# Real form and symmetry blocking of the spin–orbit CI matrix

In a basis of spin eigenfunctions $|S,M\rangle$ the spin–orbit configuration-interaction (CI) matrix is complex Hermitian. This page constructs a basis in which it is real symmetric and splits into one block for each irreducible representation (irrep) of the point group. Time reversal gives the real form, the twofold rotations give the blocks, and a formal extra electron extends both to odd electron numbers.

## 1. Premises and conventions

We set $\hbar=1$ and write $\mathbf s=\boldsymbol\sigma/2$ with the standard Pauli matrices. The operator $\mathcal C$ is complex conjugation in the basis of electron positions and products of the spin functions $\alpha$ and $\beta$. The indexes $a,b,c,\gamma,\eta,\kappa$ run over $x,y,z$.

**P1. Group.** The nuclei are fixed. The point group $G$ is $D_{2h}$ or one of its subgroups, with its symmetry elements aligned with the Cartesian axes. Its irreps are one-dimensional, with characters $\chi(g)=\pm1$.

**P2. Hamiltonian.** For $N$ electrons,

$$H=H_0+\sum_\gamma V_\gamma,\qquad V_\gamma=\sum_{j=1}^N h_\gamma(j)\,s_\gamma(j). \tag{1}$$

$H_0$ is Hermitian, spin-free, real and invariant under $G$. The spatial operator $h_\gamma$ is Hermitian and imaginary, $\mathcal C h_\gamma\mathcal C=-h_\gamma$, and it transforms like the rotation $R_\gamma$. A sum $\mathbf h=\sum_A\xi_A(r_A)\,\mathbf l_A$ over nuclei, with real radial functions that are equal on equivalent nuclei, has these properties because $\mathbf l=-i\,\mathbf r\times\nabla$ is an imaginary axial vector.

**P3. Orbitals.** The orbitals are real, orthonormal and the same for both spins. Each belongs to an irrep of $G$.

**P4. CI space.** The configuration state functions $|\mu,S,M\rangle$ are orthonormal antisymmetrised products of an orbital product and a spin eigenfunction. The spin functions are built with real Clebsch–Gordan coefficients in the Condon–Shortley convention, and $\mu$ labels the occupation and the coupling path. Each multiplet enters with all $2S+1$ components.

By P3 and P4, $\mathcal C$ leaves every $|\mu,S,M\rangle$ unchanged. Each has a spatial irrep $\Gamma_{\rm space}$, the product of the irreps of its singly occupied orbitals, since a doubly occupied orbital contributes $\chi^2=1$. The rotations and time reversal used below treat all electrons alike and therefore commute with the antisymmetriser. They leave $\mu$ unchanged, so we drop that label.

## 2. Spin rotations and time reversal

A rotation of all spins by $\pi$ about the axis $\gamma$ is

$$U_\gamma=e^{-i\pi S_\gamma}=\prod_{j=1}^N\left(-i\sigma_{j\gamma}\right).$$

The product rule $\sigma_\gamma\sigma_\eta=\delta_{\gamma\eta}+i\sum_\kappa\epsilon_{\gamma\eta\kappa}\sigma_\kappa$, applied to each electron, gives

$$U_\gamma^2=(-1)^N,\qquad U_yU_z=U_x,\qquad U_zU_y=(-1)^NU_x. \tag{2}$$

The action on a multiplet follows from the eigenvalue of $S_z$ and from Wigner's rotation matrix at the angle $\pi$:

$$U_z|S,M\rangle=e^{-i\pi M}|S,M\rangle,\qquad U_y|S,M\rangle=(-1)^{S-M}|S,-M\rangle. \tag{3}$$

Time reversal is $T=U_y\mathcal C$. It is antiunitary, meaning $\langle T\psi|T\varphi\rangle=\langle\psi|\varphi\rangle^*$. Because $-i\sigma_y$ is a real matrix, $U_y$ commutes with $\mathcal C$, and $T^2=(-1)^N$.

Conjugation reverses $s_y$, and $U_y$ reverses $s_x$ and $s_z$, so $T$ reverses all three spin components. By P2 it also reverses $h_\gamma$ and leaves $H_0$ unchanged. The two signs cancel in $V_\gamma$, and $T$ commutes with $H$.

Suppose that two functions obey $T\psi=\psi$ and $T\varphi=\varphi$. Then

$$\langle\psi|H|\varphi\rangle^*=\langle T\psi|TH\varphi\rangle=\langle T\psi|H|T\varphi\rangle=\langle\psi|H|\varphi\rangle. \tag{4}$$

A Hermitian matrix with real elements is symmetric. It is therefore enough to find an orthonormal basis of $T$-invariant functions.

## 3. Even electron number: the real basis

For even $N$, both $S$ and $M$ are integers. For $M>0$ and $p=\pm1$ define

$$u_p=|S,-M\rangle+p\,(-1)^M|S,M\rangle .$$

Equation (3) gives

$$U_yu_p=(-1)^{S+M}|S,M\rangle+p\,(-1)^S|S,-M\rangle=p\,(-1)^Su_p. \tag{5}$$

The function $|S,0\rangle$ obeys the same relation with $p=+1$. All these functions are real, so $T$ acts on them as $U_y$ does. The sign $p(-1)^S$ can be cancelled by a phase, because $T$ conjugates coefficients and $(i^k)^*=(-1)^k\,i^k$ for integer $k$. We choose $k=S$ for $p=+1$ and $k=S+1$ for $p=-1$:

$$|S,0,+\rangle=i^S|S,0\rangle,\qquad |S,M,+\rangle=\frac{i^S}{\sqrt2}\,u_+,\qquad |S,M,-\rangle=\frac{i^{S+1}}{\sqrt2}\,u_- . \tag{6}$$

These are the combinations that turn complex spherical harmonics into real ones, multiplied by $i^S$. We call them real-tensor spin functions. Under $T$ the first two acquire the factor $(-1)^S(-1)^S=1$, and the third acquires $(-1)^{S+1}(-1)^{S+1}=1$.

The $2S+1$ functions (6) are orthonormal and span the multiplet. The change of basis is thus unitary and preserves the CI eigenvalues, and by (4) the new matrix is real symmetric.

Omitting the common factor $i^S$ would multiply the element between a bra of spin $S$ and a ket of spin $S'$ by $i^{S-S'}$. Every nonzero singlet–triplet element would then be imaginary.

## 4. Symmetry of the spin functions

Each operation $g$ of $G$ is the identity or a twofold rotation, possibly multiplied by the inversion. It acts on a wavefunction as $\hat g=O_gU_g$. Here $O_g$ acts on the positions, and $U_g$ is $1$ or the $U_\gamma$ of the rotational part, since inversion does not act on spin.

For even $N$, equation (2) shows that the $U_\gamma$ commute and square to one. The spin functions then carry ordinary irreps of $G$, denoted $\Gamma_{\rm spin}$, which are even under inversion.

The functions (6) are eigenfunctions of all three rotations. The eigenvalue of $U_z$ is $(-1)^M$, which is the same for $M$ and $-M$. That of $U_y$ is $p(-1)^S$ by (5), and that of $U_x=U_yU_z$ is the product of the two. Four cases result:

| $M$ | $p(-1)^S$ | $U_x,U_y,U_z$ | Transforms as | $D_{2h}$ | $C_{2v}$ |
|---|---|---|---|---|---|
| even | $+1$ | $+,+,+$ | scalar | $A_g$ | $A_1$ |
| even | $-1$ | $-,-,+$ | $R_z$ | $B_{1g}$ | $A_2$ |
| odd | $+1$ | $-,+,-$ | $R_y$ | $B_{2g}$ | $B_1$ |
| odd | $-1$ | $+,-,-$ | $R_x$ | $B_{3g}$ | $B_2$ |

In $C_{2v}$ the twofold axis is $z$, and $B_1$ is even under reflection in the $xz$ plane.

A singlet is totally symmetric. The triplet components $t_x=|1,1,+\rangle$, $t_y=|1,1,-\rangle$ and $t_z=|1,0,+\rangle$ transform as $R_x$, $R_y$ and $R_z$. For two electrons, with the singlet $|0\rangle=(\alpha\beta-\beta\alpha)/\sqrt2$, they read

$$t_x=\frac{i(\beta\beta-\alpha\alpha)}{\sqrt2},\qquad t_y=-\frac{\beta\beta+\alpha\alpha}{\sqrt2},\qquad t_z=\frac{i(\alpha\beta+\beta\alpha)}{\sqrt2}.$$

Applying the Pauli matrices to the singlet shows that $t_\gamma=i\sigma_{1\gamma}|0\rangle=-i\sigma_{2\gamma}|0\rangle$. The product rule and $\langle0|\sigma_{j\gamma}|0\rangle=0$ then give

$$\langle t_\gamma|S_\kappa|t_\eta\rangle=i\epsilon_{\gamma\kappa\eta},\qquad \langle t_\gamma|s_{1\kappa}-s_{2\kappa}|0\rangle=-i\delta_{\gamma\kappa}. \tag{7}$$

These spin factors are imaginary, as are the elements of $h_\gamma$ between real orbitals, so their products are real.

## 5. The blocks

Under $O_g$ the operator $h_\gamma$ is multiplied by the character of $R_\gamma$, according to P2. Under $U_g$ the operator $s_\gamma$ is multiplied by the same character, because a rotation by $\pi$ keeps the spin component along its axis and reverses the other two. Hence $\hat g$ commutes with each $V_\gamma$ and with $H$.

A basis function $\psi$ obeys $\hat g\psi=\chi_\psi(g)\psi$, where $\chi_\psi$ is the character of $\Gamma_{\rm space}\times\Gamma_{\rm spin}$. Since $\hat g$ is unitary,

$$\langle\psi|H|\varphi\rangle=\langle\hat g\psi|H|\hat g\varphi\rangle=\chi_\psi(g)\,\chi_\varphi(g)\,\langle\psi|H|\varphi\rangle .$$

If the characters differ for some $g$, the element equals its own negative and vanishes. A nonzero element therefore requires

$$\Gamma_{\rm space}(\psi)\times\Gamma_{\rm spin}(\psi)=\Gamma_{\rm space}(\varphi)\times\Gamma_{\rm spin}(\varphi). \tag{8}$$

The same argument with $O_g$ and $U_g$ applied separately shows that a nonzero element of $V_\gamma$ requires

$$\Gamma_{\rm space}(\psi)\times\Gamma_{\rm space}(\varphi)=\Gamma(R_\gamma)=\Gamma_{\rm spin}(\psi)\times\Gamma_{\rm spin}(\varphi).$$

**Result for even $N$.** Under P1–P4, the CI matrix in the basis (6) is real symmetric and block diagonal in the total irrep $\Gamma_{\rm space}\times\Gamma_{\rm spin}$.

## 6. Odd electron number

For odd $N$ both steps of the construction are obstructed. Since $T^2=-1$, the condition $T\psi=\psi$ forces $\psi=0$. The $U_\gamma$ anticommute by (2), so they have no common eigenfunction. In addition,

$$\langle\psi|T\psi\rangle=\langle T^2\psi|T\psi\rangle=-\langle\psi|T\psi\rangle=0,$$

so the eigenfunctions come in degenerate, orthogonal Kramers pairs $\psi,\ T\psi$.

Add a formal electron in an extra orbital that is real, totally symmetric, orthogonal to all other orbitals and singly occupied in every configuration. Set every Hamiltonian integral that involves this orbital to zero. Antisymmetrising over the new electron then changes no matrix element, and the enlarged matrix is

$$H'=H\otimes 1_2, \tag{9}$$

where $1_2$ is the identity on the extra spin. It has the eigenvalues of $H$ with doubled multiplicity, so each Kramers pair gives four equal roots. The component of an eigenvector of $H'$ along either state of the extra spin is an eigenvector of $H$ or zero.

Couple each multiplet $S$ with the extra spin to $S+\frac12$ and $S-\frac12$, and keep both. These spins are integers, and $H'$ commutes with the time reversal and the operations $\hat g$ of the $N+1$ electrons. Sections 3 to 5 therefore apply, and $H'$ becomes real symmetric and block diagonal.

To see how the levels are shared among the blocks, take the Pauli matrix $\sigma_\gamma$ of the extra electron. It is unitary, commutes with $H'$ by (9), and transforms as $R_\gamma$. It therefore maps the block $\Gamma$ onto the block $\Gamma\times\Gamma(R_\gamma)$, and the two have the same dimension and spectrum.

Let $n$ be the number of $N$-electron functions, counted for one parity if $G$ contains the inversion. Let $m$ be the number of distinct irreps among the scalar, $R_x$, $R_y$ and $R_z$. The $2n$ enlarged functions fall into $m$ equivalent blocks of dimension $2n/m$, and each block holds $4/m$ roots for every Kramers pair:

| Group | $m$ | Block dimension | Roots per Kramers pair in one block |
|---|---|---|---|
| $D_{2h}$, $D_2$, $C_{2v}$ | 4 | $n/2$ | 1 |
| $C_{2h}$, $C_2$, $C_s$ | 2 | $n$ | 2 |
| $C_i$, $C_1$ | 1 | $2n$ | 4 |

**Result for odd $N$.** Under P1–P4, one real symmetric block of $H'$, or one for each parity, yields all levels of $H$.

## 7. Illustration: Ω states of a BiH model

### Model

Put the bond along $z$ and use $C_{2v}$. Four active electrons occupy three real orbitals, the π pair $x,y$ and the σ orbital $z$. We give these the angular momentum matrices of a Bi 6p shell, $\langle a|l_\kappa|b\rangle=i\epsilon_{a\kappa b}$. The model has three assumed parameters, quoted as wavenumbers:

- The spin–orbit operator is $\mathbf h=\zeta\,\mathbf l$, with $\zeta$ = 10000 cm⁻¹.
- The exchange integral between different orbitals is $X$ = 3000 cm⁻¹. As in a p shell, the Coulomb integral is $J$ between different orbitals and $J+2X$ within one. The choice of energy zero below removes $J$.
- The σ orbital lies $d$ = 20000 cm⁻¹ below the π pair.

By particle–hole equivalence, four electrons in this shell have the same levels, up to a common shift, as two holes with the same repulsion and reversed one-electron terms. A σ hole thus costs $d$ more than a π hole. With $\mathbf L=\mathbf l_1+\mathbf l_2$, the spin–orbit operator of the holes is

$$V=-\zeta\sum_{j=1}^2\mathbf l_j\cdot\mathbf s_j=-\frac\zeta2\left[\mathbf L\cdot\mathbf S+(\mathbf l_1-\mathbf l_2)\cdot(\mathbf s_1-\mathbf s_2)\right]. \tag{10}$$

The first term acts within the triplets. The second changes the exchange symmetry of the spin function and so connects singlets with triplets.

### Basis

Write $ab$ for the product $a(1)\,b(2)$. The triplets have the spatial parts $P_a=\sum_{bc}\epsilon_{abc}\,bc/\sqrt2$, which transform as $R_a$. Of these, $P_z$ is $\sigma^2\pi^2\ {}^3\Sigma^-$, and $P_x,P_y$ are $\sigma\pi^3\ {}^3\Pi$. The singlets have the spatial parts $F=\sum_{ab}F_{ab}\,ab$ with symmetric coefficients, namely the three $aa$ and the three $D_{ab}=(ab+ba)/\sqrt2$ with $a\ne b$. Rule (8) sorts the 15 functions as follows:

| Block | Triplets | Singlets |
|---|---|---|
| $A_1$ | $P_xt_x,\ P_yt_y,\ P_zt_z$ | $xx,\ yy,\ zz$ |
| $A_2$ | $P_xt_y,\ P_yt_x$ | $D_{xy}$ |
| $B_1$ | $P_zt_x,\ P_xt_z$ | $D_{zx}$ |
| $B_2$ | $P_zt_y,\ P_yt_z$ | $D_{yz}$ |

### Matrix elements

Measure energies from the spin-free ${}^3\Sigma^-$ level, whose repulsion energy is $J-X$. The diagonal elements of $H_0$ are then $0$ for $P_a$, $2X$ for $D_{ab}$ and $3X$ for $aa$, plus $d$ for each σ hole. Its off-diagonal elements are $\langle aa|H_0|bb\rangle=X$.

Inserting the orbital matrices of $l_\kappa$ and contracting the $\epsilon$ symbols gives

$$\langle P_a|L_\kappa|P_b\rangle=i\epsilon_{a\kappa b},\qquad \langle P_a|l_{1\kappa}-l_{2\kappa}|F\rangle=i\sqrt2\,\left(F_{a\kappa}-\delta_{a\kappa}\operatorname{tr}F\right).$$

We multiply these by the spin factors (7) and sum over $\kappa$ as in (10):

$$\langle P_at_\gamma|V|P_bt_\eta\rangle=\frac\zeta2\left(\delta_{a\gamma}\delta_{b\eta}-\delta_{a\eta}\delta_{b\gamma}\right),\qquad \langle P_at_\gamma|V|F,0\rangle=\frac\zeta{\sqrt2}\left(\delta_{a\gamma}\operatorname{tr}F-F_{a\gamma}\right).$$

Let $W$ be the $3\times3$ matrix with zeros on the diagonal and ones elsewhere. In the order of the table, the real symmetric blocks are

$$H_{A_1}=\begin{pmatrix}\operatorname{diag}(d,d,0)+\frac\zeta2W&\frac\zeta{\sqrt2}W\\ \frac\zeta{\sqrt2}W&\operatorname{diag}(3X,3X,3X+2d)+XW\end{pmatrix},$$

$$H_{A_2}=\operatorname{diag}(d,d,2X)-\frac\zeta2W,\qquad H_{B_1}=H_{B_2}=\operatorname{diag}(0,d,d+2X)-\frac\zeta2W .$$

### Assignment of Ω

The model is axially symmetric, so each level has a definite $\Omega=|M_L+M_S|$. The orbitals, the $P_a$ and the $t_\gamma$ all rotate as vector components, which fixes $\Omega$ for each combination.

The $B_1$ and $B_2$ functions rotate about the bond like $zx$ and $yz$ and have $\Omega=1$. The pair $(P_xt_x-P_yt_y)/\sqrt2$, $(xx-yy)/\sqrt2$ in $A_1$ rotates like $x^2-y^2$, and the pair $(P_xt_y+P_yt_x)/\sqrt2$, $D_{xy}$ in $A_2$ rotates like $xy$. Both pairs have $\Omega=2$ and give the same $2\times2$ matrix, with diagonal elements $d-\zeta/2$ and $2X$ and coupling $-\zeta/\sqrt2$. Its roots are

$$E_{\Omega=2}=\frac12\left[d-\frac\zeta2+2X\pm\sqrt{\left(d-\frac\zeta2-2X\right)^2+2\zeta^2}\right].$$

The remaining combinations are invariant under rotations about the bond. The four in $A_1$ are even under reflection in a plane containing the bond and are $0^+$ states. The one in $A_2$, $(P_xt_y-P_yt_x)/\sqrt2$, is odd and is a $0^-$ state at the energy $d+\zeta/2$.

### Levels

Diagonalising the blocks with the assumed parameters gives the levels of the model:

| $\Omega$ | Blocks | Energies above the lowest level (cm⁻¹) |
|---|---|---|
| $0^+$ | $A_1$ | 0; 17079; 33230; 60048 |
| $1$ | $B_1$ and $B_2$ | 3612; 25593; 35062 |
| $2$ | $A_1$ and $A_2$ | 8208; 24971 |
| $0^-$ | $A_2$ | 31089 |

At $\zeta=0$ the lowest level is ${}^3\Sigma^-$, and its components $P_zt_z$, $P_zt_x$ and $P_zt_y$ lie in $A_1$, $B_1$ and $B_2$. Spin–orbit coupling lowers the lowest $A_1$ root by 6089 cm⁻¹ and the lowest $B_1$ and $B_2$ roots by 2477 cm⁻¹. The model's ground state is therefore $0^+$, with $\Omega=1$ lying 3612 cm⁻¹ above it.

In the limit $d\to\infty$ the functions with a σ hole decouple. The components $P_zt_x$ and $P_zt_y$ then have no partner left in their blocks and stay at zero. The component $P_zt_z$ still couples, with the element $\zeta$, to the ${}^1\Sigma^+$ function $(xx+yy)/\sqrt2$ at $4X$, so the splitting tends to $\sqrt{4X^2+\zeta^2}-2X$ = 5662 cm⁻¹. At the assumed $d$, the configurations with σ holes thus reduce the model's splitting between $0^+$ and $1$ by 2050 cm⁻¹.

How far below the π pair must the σ orbital lie for the splitting to approach its limit? The figure shows the spin–orbit lowering of the lowest $0^+$ and $\Omega=1$ levels and their difference against $d$, all in units of $\zeta$, with $\zeta$ = 10000 cm⁻¹ and $X$ = 3000 cm⁻¹ held fixed. The two levels coincide at $d=0$, and while the lowering of $0^+$ soon settles near its limit, that of $\Omega=1$ dies away slowly and keeps the splitting below the limit even when $d$ is several times $\zeta$.

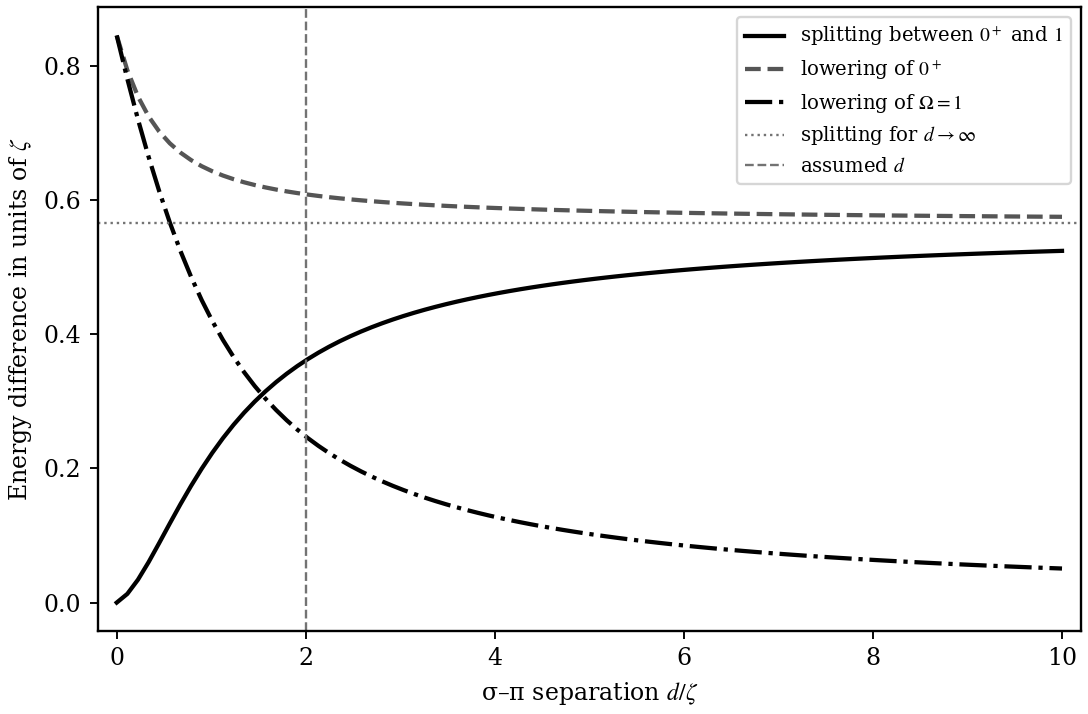

